Refractivity of a model CO₂ gas: Casida moments and coupling from six readings

I want to infer two parameters of a Casida response model, its total oscillator strength and its coupling constant, from six refractivity readings in the visible, and to find how well the readings fix the spectral moments. The gas is a model process gas standing in for CO₂. The readings are made for the exercise, and each inferred number belongs to the model.

1. Response and static limit

I use atomic units, with energies in hartree and polarizabilities in a₀³. The nuclei are fixed, the orbitals are real, the kernel is independent of frequency, and the response is linear and taken in the dipole approximation. Vector components run over pairs of one occupied and one virtual spin orbital, so no separate spin factor appears. The vector r_q holds the matrix elements of the coordinate q between the two orbitals of each pair.

The Casida matrices A and B are then real and symmetric. I write

P = A + B,   M = A − B,

and take the ground state to be stable, in the sense that P and M are both positive definite.

A field ℰ cos ωt along q adds the potential energy ℰq cos ωt to each electron. The excitation and de-excitation amplitudes X and Y obey

(A − ω)X + BY = −ℰ r_q,
BX + (A + ω)Y = −ℰ r_q,

and are normalised so that the induced dipole along q is −r_qᵀ(X + Y) cos ωt. The sum and the difference of the two equations are

P(X + Y) − ω(X − Y) = −2ℰ r_q,
M(X − Y) = ω(X + Y).

I eliminate X − Y and divide the dipole by the field:

α_qq(ω) = 2 r_qᵀ(P − ω²M⁻¹)⁻¹ r_q.   (1)

With the positive square root of M, I define Ω = M^(1/2) P M^(1/2). Since P − ω²M⁻¹ = M^(−1/2)(Ω − ω²)M^(−1/2), equation (1) is the same as

α_qq(ω) = 2 r_qᵀ M^(1/2)(Ω − ω²)⁻¹ M^(1/2) r_q.   (2)

At ω = 0 the matrix M drops out of (1):

α_qq(0) = 2 r_qᵀ(A + B)⁻¹ r_q.   (3)

In this limit X = Y, and the amplitude equations reduce to the coupled-perturbed equation (A + B)X = −ℰ r_q. The static polarizability therefore takes one linear solve per axis.

2. Moments without eigenvectors

Ω is symmetric and positive definite. I call its eigenvalues ω_I² and its orthonormal eigenvectors F_I, and put x = ω². Expanding (2) in the F_I gives the mean of α_qq over the three axes as

α(x) = Σ_I f_I/(ω_I² − x),   f_I = (2/3) Σ_q (F_Iᵀ M^(1/2) r_q)².

For integer k I define the moments of the oscillator strengths f_I by

S(2k) = Σ_I f_I ω_I^(2k).   (4)

Let ω_low be the lowest excitation energy with nonzero strength. For x < ω_low² each denominator expands in a geometric series, and

α(x) = S(−2) + S(−4)x + S(−6)x² + …   (5)

To remove the eigenvectors from (4) I use Σ_I ω_I^(2k) F_I F_Iᵀ = Ωᵏ. Because Ω = M^(1/2)(PM)M^(−1/2), its powers are Ωᵏ = M^(1/2)(PM)ᵏM^(−1/2), for negative k as well. Hence M^(1/2) Ωᵏ M^(1/2) = M(PM)ᵏ, and

S(2k) = (2/3) Σ_q r_qᵀ(A − B)[(A + B)(A − B)]ᵏ r_q.   (6)

No square root is left. With z_q the solution of P z_q = r_q, the four moments I need are

S(2) = (2/3) Σ_q (M r_q)ᵀ P (M r_q),
S(0) = (2/3) Σ_q r_qᵀ M r_q,
S(−2) = (2/3) Σ_q r_qᵀ z_q,
S(−4) = (2/3) Σ_q z_qᵀ M⁻¹ z_q.

The third is the mean of (3) over the axes, as (5) requires.

No f_I is negative, so the Cauchy–Schwarz inequality applies to the sequences ω_I √f_I and √f_I/ω_I. It gives

S(0)² ≤ S(2) S(−2),   (7)

with equality when all the strength lies at one energy. Comparing S(−4) and S(−2) term by term gives a second inequality,

ω_low² ≤ S(−2)/S(−4).   (8)

3. The readings

The made-up conditions are p = 100 kPa and T = 300 K, with independent standard errors of 0.1 kPa and 0.1 K that are common to all readings. Each value of 10⁶(n − 1), where n is the refractive index, has an independent Gaussian error of standard deviation 0.05, rounding included. I take the vacuum wavelengths λ as free of error.

i | λ (nm) | 10⁶(n − 1)
1 | 400 | 408.91
2 | 450 | 405.28
3 | 500 | 402.91
4 | 550 | 401.02
5 | 620 | 399.31
6 | 700 | 397.84

I treat the gas as ideal and its molecules as randomly oriented, with number density N = p/(k_B T) = 2.414 × 10¹⁹ cm⁻³. I assume that all photon energies, the largest being 3.10 eV, lie below ω_low, and that the Lorentz–Lorenz relation holds:

(n² − 1)/(n² + 2) = (4π/3) N α.

My working variable is the inverse polarizability,

y = 1/α = (4π/3) N (n² + 2)/(n² − 1).   (9)

Here and below I propagate errors to first order. Differentiating (9) turns the standard error σ_n of the index into the standard error of y,

σ = 6n y σ_n/[(n² − 1)(n² + 2)].

I evaluate σ at each reading and then hold it fixed. With x the squared photon energy, the converted data in atomic units are:

i | x_i | y_i | 10⁶σ_i
1 | 0.012975 | 0.054977 | 6.72
2 | 0.010252 | 0.055469 | 6.84
3 | 0.008304 | 0.055796 | 6.92
4 | 0.006863 | 0.056059 | 6.99
5 | 0.005401 | 0.056299 | 7.05
6 | 0.004237 | 0.056507 | 7.10

Until section 8, each ± denotes the standard error that comes from these σ_i.

4. Bounds before choosing A and B

For x < ω_low², the Cauchy–Schwarz inequality for the sequences √f_I and √f_I/(ω_I² − x) reads α² ≤ S(0) dα/dx. Since dy/dx = −(dα/dx)/α², this says that −dy/dx ≥ 1/S(0). I integrate from x₆ to x₁ and put d = y₆ − y₁:

S(0) ≥ G_min = (x₁ − x₆)/d.

The relative error of G_min is that of d, namely √(σ₁² + σ₆²)/d. The readings give G_min = 5.71 ± 0.04.

The polarizability rises with x in this range, so S(−2) ≤ 1/y₆. Together with (7) this yields

S(2) ≥ G_min² y₆.

The relative change of this bound is 2δy₁/d − (2/d − 1/y₆)δy₆. Adding the two independent contributions in quadrature, I find the bound to be 1.84 ± 0.02 atomic units.

The readings set no upper bound on either moment. An added excitation of strength f at energy ω_h changes α by f/(ω_h² − x), which tends to zero as ω_h grows, while it adds f to S(0) and fω_h² to S(2). To infer values for these moments I therefore need a model of the spectrum.

5. The model

I give each axis an identical block of three pair states, with no coupling between blocks and with dipoles along that axis. Each state is a spin-singlet combination whose normalisation is absorbed in its dipole element r_j. The mean polarizability is then that of one block, and (2/3)Σ_q in (6) becomes a factor 2.

Within a block I take

A = D + κ r rᵀ,   B = κ r rᵀ,

where D is diagonal with the orbital gaps Δ_j and κ is the coupling constant, in units of a₀⁻³. Thus M = D and P = D + 2κ r rᵀ. I parametrise the dipoles by

2Δ_j r_j² = G w_j,   Σ_j w_j = 1.

The assumed gaps are 10, 20 and 40 eV, and the assumed shares w_j are 0.1, 0.3 and 0.6. I call this set spectrum I. The unknowns are G and κ.

To evaluate (1), I write α = 2rᵀz with (P − xM⁻¹)z = r. The coupling term acting on z gives 2κ r (rᵀz) = κα r, so

(D − xD⁻¹)z = (1 − κα) r.

The matrix on the left is diagonal. Solving for z and multiplying by 2rᵀ gives α = (1 − κα)G/φ(x), where

φ(x) = 1/[Σ_j w_j/(Δ_j² − x)].

Division by α and rearrangement leave

y = κ + b φ(x),   b = 1/G.   (10)

The inverse problem is a straight-line fit of y against the known function φ, and it involves no truncation of the series (5).

For the moments I abbreviate m_k = Σ_j w_j Δ_j^(2k). Then φ(0) = 1/m₋₁, and the slope of φ at x = 0 is −m₋₂/m₋₁². Equation (6) gives S(0) = 2rᵀDr and S(2) = 2rᵀD³r + 4κ(rᵀDr)². By (5), S(−2) and S(−4) are the value and the slope of 1/y at x = 0. Altogether,

S(0) = G,
S(2) = G m₁ + κG²,
S(−2) = 1/(κ + b/m₋₁),
S(−4) = b (m₋₂/m₋₁²) S(−2)².   (11)

So G is the total oscillator strength, whatever the value of κ.

6. Fit and errors of the parameters

At the six wavelengths φ_i = φ(x_i) takes the values 0.59969, 0.60740, 0.61285, 0.61685, 0.62088 and 0.62407. I minimise

χ² = Σ_i (y_i − κ − bφ_i)²/σ_i².

To separate the two normal equations I introduce the total weight, the weighted means and the weighted spread of φ:

W = Σ_i 1/σ_i²,
φ_m = (1/W) Σ_i φ_i/σ_i²,
y_m = (1/W) Σ_i y_i/σ_i²,
Q = Σ_i (φ_i − φ_m)²/σ_i².

Setting the derivatives of χ² with respect to κ and b to zero gives

b = (1/Q) Σ_i (φ_i − φ_m) y_i/σ_i²,   κ = y_m − bφ_m.   (12)

Both y_m and b are linear in the y_i, which are independent with variances σ_i². Summing the squared coefficients times σ_i² gives Var(y_m) = 1/W and Var(b) = 1/Q. Their covariance is (1/WQ) Σ_i (φ_i − φ_m)/σ_i², which vanishes by the definition of φ_m. Any quantity H derived from the fit therefore has the variance

σ_H² = (∂H/∂y_m)²/W + (∂H/∂b)²/Q.   (13)

For the two parameters this gives

σ_G = G²/√Q,   σ_κ² = 1/W + φ_m²/Q.

The data yield y_m = 0.055832 and φ_m = 0.61332, and from (12)

G = 15.99 ± 0.09,
κ = (0.01748 ± 0.00021) a₀⁻³.

The minimum is χ² = 4.0. With six Gaussian readings and two linear parameters, χ² has four degrees of freedom, mean 4 and standard deviation √8. The value found lies within one standard deviation of the mean.

The relative error of the first y_i is 0.012 percent, while that of κ is 1.2 percent. The term φ_m²/Q accounts for the amplification. The constant κ is the intercept at φ = 0, and the distance φ_m to that point is 74 times the root-mean-square spread √(Q/W) of the φ_i.

The same term ties the two parameters together. From (12), Cov(κ, b) = −φ_m/Q, and δG = −G²δb reverses the sign. The correlation coefficient of κ and G is therefore

φ_m/(σ_κ √Q) = 0.99991.

By (10), raising G raises α and raising κ lowers it, so the two errors compensate in the fitted polarizability.

7. Moments and their errors

I now express (11) through y_m and b, so that (13) includes this correlation. With ℓ = φ(0) − φ_m, the static value is S(−2) = 1/(y_m + ℓb). Differentiation gives

δS(−2)/S(−2) = −S(−2)(δy_m + ℓ δb),
δS(−4)/S(−4) = −2S(−2) δy_m + [G − 2ℓS(−2)] δb,
δS(2) = G²[δy_m − (m₁ + φ_m + 2κG) δb].

The coefficients of δy_m and δb go into (13). In atomic units the results are:

moment | value | standard error | relative error (percent)
S(−4) | 51.22 | 0.27 | 0.52
S(−2) | 17.4760 | 0.0025 | 0.014
S(0) | 15.99 | 0.09 | 0.55
S(2) | 28.01 | 0.23 | 0.83

The static polarizability has the smallest relative error of the four. Reaching x = 0 takes an extrapolation in φ over ℓ = 0.0222, whereas reaching the intercept κ takes one over φ_m = 0.613. The moment S(−4) is proportional to the slope b and inherits its error.

Inequality (7) is satisfied with S(0)²/[S(2)S(−2)] = 0.52. The inferred S(0) and S(2) also exceed the lower bounds of section 4.

I still have to check that the photon energies lie below the excitations of the fitted model. With v_j = √w_j, its matrix Ω is

Ω = D² + κG v vᵀ.   (14)

The fitted κG is positive, so the second term is positive semidefinite and no excitation energy lies below the smallest gap. Combining this with (8), I obtain

10.0 eV ≤ ω_low ≤ 15.9 eV.

The lower limit exceeds all six photon energies, as assumed in section 3. No eigenvalue has been needed up to here. As a check I diagonalise (14): the lowest excitation is at 10.8 eV, and the sums (4) over the three roots reproduce the four moments in the table.

8. The error of the density

An error in p or T acts on all readings together. Suppose that the density I used is too large by a factor 1 + ε. By (9), every y_i and every σ_i is then too large by that factor. Equation (12) multiplies κ and b by 1 + ε and leaves χ² unchanged, so the residuals cannot reveal this error.

The product κG is unchanged as well. By (14), so are the excitation energies, while (11) shows that each of the four moments is divided by 1 + ε. The ratios in (7) and (8) are thus free of the density error.

From N = p/(k_B T), the standard deviation of ε is

σ_ε = √[(σ_p/p)² + (σ_T/T)²],

which amounts to 0.11 percent. It is independent of the reading errors, so I add it in quadrature to each relative error. For S(−2) it is the larger of the two contributions, and for G and κ it is the smaller. The combined results for spectrum I are

S(−2) = (17.476 ± 0.019) a₀³,
G = 15.99 ± 0.09,
κ = (0.01748 ± 0.00021) a₀⁻³.

9. Dependence on the assumed spectrum

These errors are conditional on the gaps and shares. To see how that choice carries through, I repeat the fit with two other assumed spectra.

Spectrum II keeps the shares and multiplies every gap by an assumed factor s = 1.05. This replaces φ(x) by s²φ(x/s²), which has the same slope at x = 0 and a value there that is larger by (s² − 1)φ(0). To first order in x, equation (10) then describes the same data with G unchanged and κ shifted by

δκ = −(s² − 1) b φ(0).

This predicts a shift of -0.0041 a₀⁻³. The full refit gives -0.0042 a₀⁻³, whose magnitude is 20 times the σ_κ of section 6.

Spectrum III puts all the strength into a single assumed gap Δ = 15 eV. Now φ = Δ² − x, and (10) becomes

y = (κ + Δ²/G) − x/G.

The readings determine G and the bracket, and any change of Δ is absorbed by κ without altering the fit. Equation (11) gives S(2) = G²/S(−2), which is the case of equality in (7).

The three fits, in atomic units, are:

spectrum | χ² | G = S(0) | κ | S(−2) | S(−4) | S(2)
I | 4.0 | 15.99 | 0.0175 | 17.476 | 51.2 | 28.01
II | 4.1 | 15.93 | 0.0132 | 17.475 | 51.4 | 29.21
III | 6.0 | 5.73 | 0.0042 | 17.468 | 53.2 | 1.88

Each χ² lies within √8 of 4, so this test rejects none of the three spectra. Between I and III, S(−2) changes by 0.046 percent, which is more than its reading error and less than its density error. The moment S(−4) changes by 3.9 percent. The total strength falls by a factor of 2.8, and S(2) by a factor of 15.

Across these three spectra, then, the readings fix the static polarizability (3) to within the error of the density. The inferred G, κ and S(2) hold together with the spectrum assumed for them. Without that assumption I keep the bounds of section 4, S(0) ≥ 5.71 and S(2) ≥ 1.84 atomic units, with the reading errors given there and the common density error.

At what photon energies do the three spectra give visibly different polarizabilities? I plot α = 1/y from (10) for each spectrum, with G and κ held at their fitted values, together with the six readings between 1.77 and 3.10 eV. Although the total strengths range from 5.73 to 15.99, the curves coincide on this scale from the static limit through the readings and part only in the ultraviolet, where spectra I and II rise faster than III as ω approaches their lowest excitations.

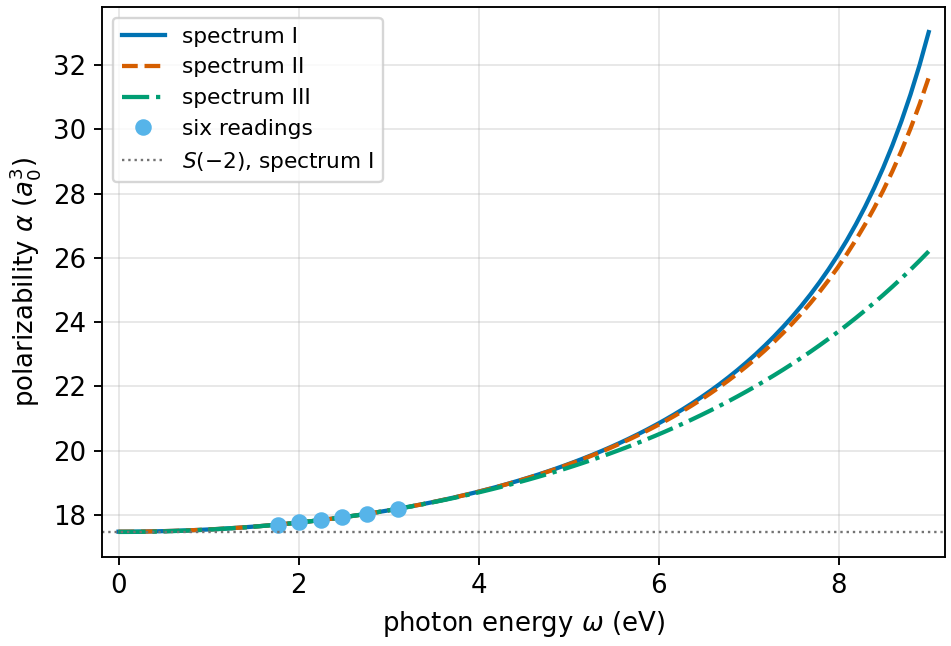

